# The induced point charge of a Coulomb centre in third order

**Premises and signs.** Units have $\hbar=c=1$. The electron has mass $m$ and charge $-e$, with $e>0$ and $\alpha=e^2/4\pi\varepsilon_0$. The nucleus is a static, spherical, classical source of charge $Ze$, and $a=Z\alpha$. The potential energy of an electron is $V=-a/r$ outside a radius $b$. Inside, it is bounded, piecewise smooth and proportional to $a$. The electron field is quantised in this potential with its self-interaction left out, which defines the one-loop approximation.

The symbol $[X]_3$ denotes the term proportional to $a^3$ in the expansion of $X$ about $a=0$. We seek the third-order induced charge $Q(R)$ inside a sphere of radius $R$, for $b\ll R\ll1/m$.

The Dirac equation separates into channels $\kappa=\pm1,\pm2,\dots$, each $2k$-fold degenerate, with $k=|\kappa|$. The upper and lower radial functions, multiplied by $r$, form a column $\phi$ that obeys

$$J\phi'+U\phi=0,\qquad U=\frac{\kappa}{r}\sigma_1+m\sigma_3+V-E,\qquad J=\begin{pmatrix}0&-1\\1&0\end{pmatrix}.\tag{1}$$

Here $\sigma_1,\sigma_3$ are Pauli matrices and $E$ is the energy. With $T$ as a superscript marking the transpose, $U^T=U$, $J^T=-J$ and $J^2=-1$.

**From the vacuum to a Green function.** The charge-symmetrised current gives the vacuum charge density $\tfrac e2\sum_n\operatorname{sgn}(E_n)|\Psi_n|^2$, summed over all eigenstates. The sign function is an integral along the imaginary energy axis $E=i\epsilon$:

$$\int_0^\infty\operatorname{Re}\frac{d\epsilon}{E_n-i\epsilon}=\frac\pi2\operatorname{sgn}E_n .$$

Therefore

$$Q(R)=\frac{2e}{\pi}\sum_\kappa k\left[\int_0^\infty d\epsilon\int_0^R dr\,\operatorname{Re}g(r,i\epsilon)\right]_3,\tag{2}$$

where $g$ is the trace, at coincident radii, of the kernel of $(J\,d/dr+U)^{-1}$.

Let $\phi$ be the solution of (1) regular at the origin and $\chi$ the one that decays at infinity. By (1), $W=\phi^TJ\chi$ is constant. The kernel is $\chi(r)\phi^T(r')/W$ for $r>r'$ and $\phi(r)\chi^T(r')/W$ for $r<r'$, because its jump satisfies $J(\chi\phi^T-\phi\chi^T)/W=1$. Hence $g=\phi^T\chi/W$.

**Which limit comes first.** We define (2) by performing the energy integral in each channel at finite $b$, then taking the limits in $b$ and $R$, and summing over channels last.

This order makes the third-order charge invariant under a small constant shift $V\to V+V_0$. Since $g$ depends on $E-V_0$, we have $\partial g/\partial V_0=i\,\partial_\epsilon g$. The derivative of the energy integral with respect to $V_0$ is then $\operatorname{Re}(ig)$ taken between $\epsilon=0$ and $\infty$. At $\epsilon=0$, which lies in the spectral gap for small $a$, $g$ is real. As $\epsilon\to\infty$, $\phi\propto(1,-i)^T$ and $\chi\propto(1,i)^T$, so $g\to i$. The derivative is $-1$ whatever the potential, so the shift changes the first order and leaves the third alone.

**Why the radial integral is a boundary term.** Let $\delta$ be a derivative with respect to parameters in $U$. Then $J\,\delta\phi'+U\,\delta\phi=-\delta U\,\phi$, and combining this with (1) for $\chi$ gives

$$\left(\delta\phi^TJ\chi\right)'=\phi^T\,\delta U\,\chi.\tag{3}$$

Put $p=\sqrt{m^2+\epsilon^2}$ and $\nu=aE/p$. For $r>b$ and $pr\gg1$, equation (1) gives

$$\phi=A\,e^{pr}r^{-\nu}\left[\begin{pmatrix}1\\p/(E+m)\end{pmatrix}+O\!\left(\frac1{pr}\right)\right].\tag{4}$$

This defines the amplitude $A$ and its phase $\eta=\arg A$, taken continuous in $\epsilon$. The variation of $pr-\nu\ln r$ contains orders zero and one in $a$. The limiting directions of $\phi$ and $\chi$ do not depend on $a$. Up to the variation of the $O(1/pr)$ remainder, the third-order boundary term is thus

$$\left[\frac{\delta\phi^TJ\chi}{W}\right]_3=[\delta\ln A]_3.\tag{5}$$

Now choose $\delta=\partial_E=-i\partial_\epsilon$, so that $\delta U=-1$. Normalise $\phi$ at the origin to $r^k$ times a fixed real vector. There $\partial_E\phi=O(r^{k+1})$ and $\chi=O(r^{-k})$, so the lower boundary term vanishes. Integration of (3) gives

$$\left[\int_0^R\operatorname{Re}g\,dr\right]_3=-\partial_\epsilon[\eta]_3+O\!\left(\frac1{p^2R}\right).\tag{6}$$

**Why the total charge vanishes.** At $\epsilon=0$, equation (1) is real, so $A$ is real and $[\eta]_3=0$. For $\epsilon\gg1/b$ and $\epsilon\gg m$, use the variable $\epsilon r$. The potential then enters as $V/\epsilon$, which is uniformly small and slowly varying, and the WKB growth rate at $\epsilon r\gg k$ tends to $\epsilon+iV$. The phase of $\phi$ tends to a constant plus $\int V\,dr$, which is linear in $a$. Thus $[\eta]_3\to0$ at this end too. Integrating (6) over all $\epsilon$ leaves a remainder $O(1/mR)$, independent of $b$, and so

$$Q(\infty)=0.\tag{7}$$

**Where the mass and the nuclear radius drop out.** For $b\ll R\ll1/m$, split the energy integral at a value $\Lambda$ with $1/R\ll\Lambda\ll1/b$.

Above $\Lambda$, equation (6) applies. Since $[\eta]_3$ vanishes at infinity, this part contributes $[\eta(\Lambda)]_3$, with an error $O(1/\Lambda R)$.

At $\epsilon=\Lambda$ the ratio $m/\epsilon$ tends to zero. For $r\ll1/\Lambda$ the terms $E$ and $m$ drop out of (1), which becomes real. Its solutions outside the nucleus are real vectors times $r^{\pm\gamma}$, with

$$\gamma=\sqrt{k^2-a^2}.$$

The $r^{-\gamma}$ admixture in $\phi$ has relative size $(b/r)^{2\gamma}$. The nuclear interior therefore multiplies the $r^\gamma$ solution by a real factor, which leaves $[\eta]_3$ unchanged. So $\eta(\Lambda)$ may be computed with $m=b=0$.

Below $\Lambda$ we may put $b=0$ for the same reason. In the variables $r/R$ and $\epsilon R$ the mass appears as $mR$, which tends to zero, so we put $m=0$ there as well.

**The low energies: a virial identity.** Define $\tau=r\,\phi^TU\chi/W$. By (1),

$$\phi'^TU\chi+\phi^TU\chi'=-\phi'^TJ\chi'+\phi'^TJ\chi'=0,$$

and hence $\tau'=\phi^T(rU)'\chi/W$. For $m=b=0$ we have $rU=\kappa\sigma_1-a-Er$, so

$$\tau'=-Eg.$$

At the origin $\chi\propto r^{-\gamma}$, so $rU\chi=\gamma J\chi$ and $\tau=\gamma$, which is real. By scaling, $\tau$ is a function of $x=\epsilon r$. It follows that $\int_0^R\operatorname{Re}g\,dr=-\operatorname{Im}\tau(\epsilon R)/\epsilon$, and

$$\int_0^\Lambda d\epsilon\int_0^R dr\,\operatorname{Re}g=-\int_0^{\Lambda R}\operatorname{Im}\tau(x)\,\frac{dx}{x}.\tag{8}$$

Read the right side as a radial integral at the fixed energy $\epsilon=\Lambda$. Then $\tau\,dx/x=\phi^TU\chi\,dr/W$, which is the right side of (3), times $dr/W$, for $\delta U=U$. With $\kappa$ treated as a continuous parameter, this variation is generated by

$$D=\kappa\,\partial_\kappa+a\,\partial_a+\epsilon\,\partial_\epsilon .$$

Near the origin $\phi$ is real and $\chi$ is proportional to a real vector, with the constant of proportionality cancelling against $W$. The lower boundary term is therefore real and does not enter (8). The upper one follows from (5), so the third-order part of (8) is $-[D\eta]_3$.

Adding the two energy ranges gives the limiting value $Q_0$ of $Q(R)$ for $b\ll R\ll1/m$:

$$Q_0=\frac{2e}{\pi}\sum_\kappa k\,[\eta-D\eta]_3.\tag{9}$$

**The Coulomb phase.** For $m=b=0$, the combinations $u=\phi_1+i\phi_2$ and $v=\phi_1-i\phi_2$ turn (1) into

$$u'=\left(\epsilon-\frac{ia}{r}\right)u-\frac\kappa r\,v,\qquad v'=-\left(\epsilon-\frac{ia}{r}\right)v-\frac\kappa r\,u .$$

Put $s=\gamma-ia$, so that $|s|=k$. In terms of Kummer's function $M(c,d,z)$, the regular solution is

$$u=u_0\,r^\gamma e^{-\epsilon r}M(s+1,2\gamma+1,2\epsilon r),\qquad v=v_0\,r^\gamma e^{-\epsilon r}M(s,2\gamma+1,2\epsilon r),$$

with $\kappa u_0=-sv_0$. Substitution reduces the two equations to the contiguous relations, written at fixed $d$ and $z$,

$$zM'(c)=(d-c)M(c-1)+(c-d+z)M(c),\qquad zM'(c)=c\,[M(c+1)-M(c)].$$

A real $\phi$ at the origin requires $v_0=u_0^*$. Therefore $\arg u_0=\tfrac12\arg s$ plus a constant independent of $a$.

At large $z$, $M\to\Gamma(d)\,e^zz^{c-d}/\Gamma(c)$. Then $v/u\to0$ and $\phi_1\to u/2$, and comparison with (4) gives

$$A=\frac{u_0\,\Gamma(2\gamma+1)}{2\,\Gamma(s+1)}\,(2\epsilon)^{-\gamma-ia}.$$

Using $\Gamma(s+1)=s\Gamma(s)$, we obtain for either sign of $\kappa$

$$\eta=-\operatorname{Im}L(s)-a\ln2\epsilon+\text{const},\qquad L(s)=\ln\Gamma(s)+\tfrac12\ln s.\tag{10}$$

The energy appears in a term linear in $a$, so $\Lambda$ drops out of (9).

**Extracting the third order.** Write $s=k+\Delta$, with $\Delta=-ia-a^2/2k+O(a^4)$. The $a^3$ terms of $\Delta$, $\Delta^2$ and $\Delta^3$ are $0$, $ia^3/k$ and $ia^3$. Taylor's theorem applied to (10) gives $[\eta]_3=-a^3h(k)$, where

$$h=\frac{L''(k)}{2k}+\frac{L'''(k)}{6}=\frac{\psi'(k)}{2k}+\frac{\psi''(k)}{6}-\frac1{12k^3}$$

and $\psi=\Gamma'/\Gamma$. On $a^3h(k)$ the operator $D$ acts as $3+k\,d/dk$, so $[\eta-D\eta]_3=a^3(2h+kh')$. The two signs of $\kappa$ contribute equally, and (9) becomes

$$Q_0=\frac{ea^3}{3\pi}\sum_{k=1}^\infty t_k,\qquad t_k=12k\,(2h+kh')=6\psi'(k)+10k\,\psi''(k)+2k^2\psi'''(k)+\frac1{k^2}.\tag{11}$$

**Where the rational term comes from.** The series for the polygamma functions give

$$t_k=\frac1{k^2}+\sum_{n\ge k}\left(\frac6{n^2}-\frac{20k}{n^3}+\frac{12k^2}{n^4}\right).$$

Summed over $k\le n$, each of the three terms in the bracket behaves as $1/n$, so their separate double series diverge. We therefore stop at $k=\ell$ before exchanging the sums.

For $n\le\ell$, the sum over $k=1,\dots,n$ of the bracket is

$$\frac6n-\frac{10(n+1)}{n^2}+\frac{2(n+1)(2n+1)}{n^3}=-\frac4{n^2}+\frac2{n^3}.$$

For $n>\ell$, the sum over $k$ runs to $\ell$, and the sum over $n$ restores polygamma functions. Including the terms $1/k^2$,

$$\sum_{k=1}^{\ell}t_k=\sum_{n=1}^{\ell}\left(\frac2{n^3}-\frac3{n^2}\right)+6\ell\,\psi'(\ell+1)+5\ell(\ell+1)\,\psi''(\ell+1)+\frac{\ell(\ell+1)(2\ell+1)}{3}\,\psi'''(\ell+1).$$

For large $\ell$, the three polygamma functions behave as $1/\ell$, $-1/\ell^2$ and $2/\ell^3$. The last three terms thus tend to $6-5+\tfrac43=\tfrac73$. With $\zeta(2)=\pi^2/6$,

$$\sum_{k=1}^\infty t_k=2\zeta(3)-\frac{\pi^2}{2}+\frac73 .$$

**The result.** Equation (11) now gives

$$\boxed{Q_0=-\frac{e\,(Z\alpha)^3}{\pi}\,C,\qquad C=\frac{\pi^2}{6}-\frac79-\frac23\,\zeta(3).}\tag{12}$$

Numerically $C$ = 0.06579 and $C/\pi$ = 0.02094. Since $C>0$, the induced charge is opposite in sign to the nuclear charge and screens it. It contains neither $m$ nor $R$. For $b\to0$ it is enclosed by an arbitrarily small sphere, so it is a point charge.

The channel index $k$ alone fixes the share $-t_k/3C$ of $Q_0$ that the pair $\kappa=\pm k$ supplies, whatever the value of $Z$; the plot shows this share on logarithmic axes, with points at integer $k$ on the curve given by (11). Every pair shown screens the nucleus, and the lowest one dominates. The share falls steeply, to 5.7 per cent at $k=2$ and 0.91 per cent at $k=3$.

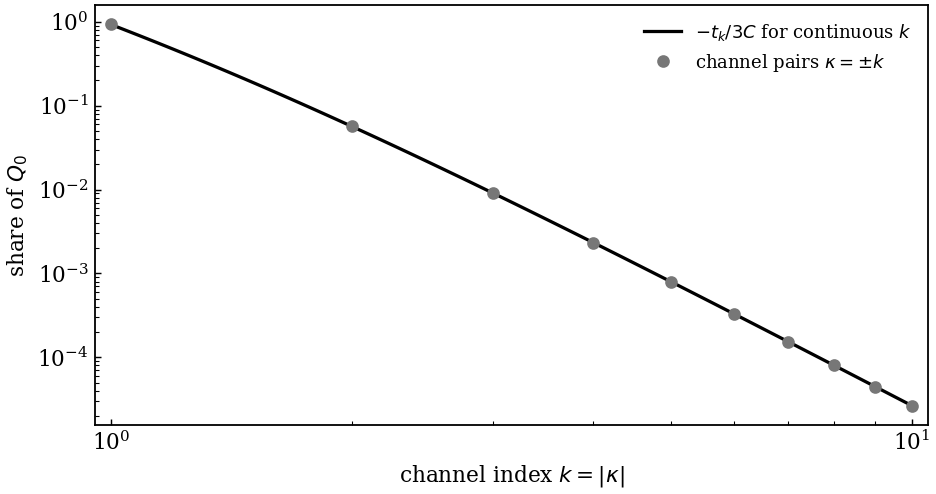

**The compensating charge and the potential.** For a point nucleus, dimensional analysis gives $Q(R)=ea^3q(mR)$ with a dimensionless function $q$. Equation (12) fixes $q(0^+)=-C/\pi$, and (7) fixes $q(\infty)=0$. A charge $-Q_0$ is therefore spread over $r>0$ with a profile that depends on $mr$, that is, on the length scale $1/m$.

By Gauss's law, the third-order potential energy of an electron, the Wichmann–Kroll term, is

$$V_{\rm WK}(r)=-\alpha a^3\int_r^\infty\frac{q(mR)}{R^2}\,dR=-\frac{\alpha a^3}{r}\int_1^\infty\frac{q(mry)}{y^2}\,dy .$$

The function $q$ is continuous with finite limits at both ends, hence bounded. Dominated convergence then allows $mr\to0$ under the integral:

$$V_{\rm WK}(r)\to+\frac{\alpha(Z\alpha)^3}{\pi r}\left[\frac{\pi^2}{6}-\frac79-\frac23\,\zeta(3)\right].\tag{13}$$

This repulsive term holds at one loop and in third order in $Z\alpha$, for a static point source and $mr\ll1$.

**Tin.** For a point nucleus with $Z$ = 50, the coupling is $Z\alpha$ = 0.3649 and its cube is 0.04857. Equation (12) gives $Q_0/e$ = −0.00102, which screens a fraction 2.03 × 10⁻⁵ of the nuclear charge. By (11), the channels $\kappa=\pm1$ supply 93.1 per cent of it. The opposite charge is spread on the scale $\hbar/mc$ = 386 fm. For radii much smaller than this, (13) gives the limiting value $rV_{\rm WK}$ = 1.46 keV fm.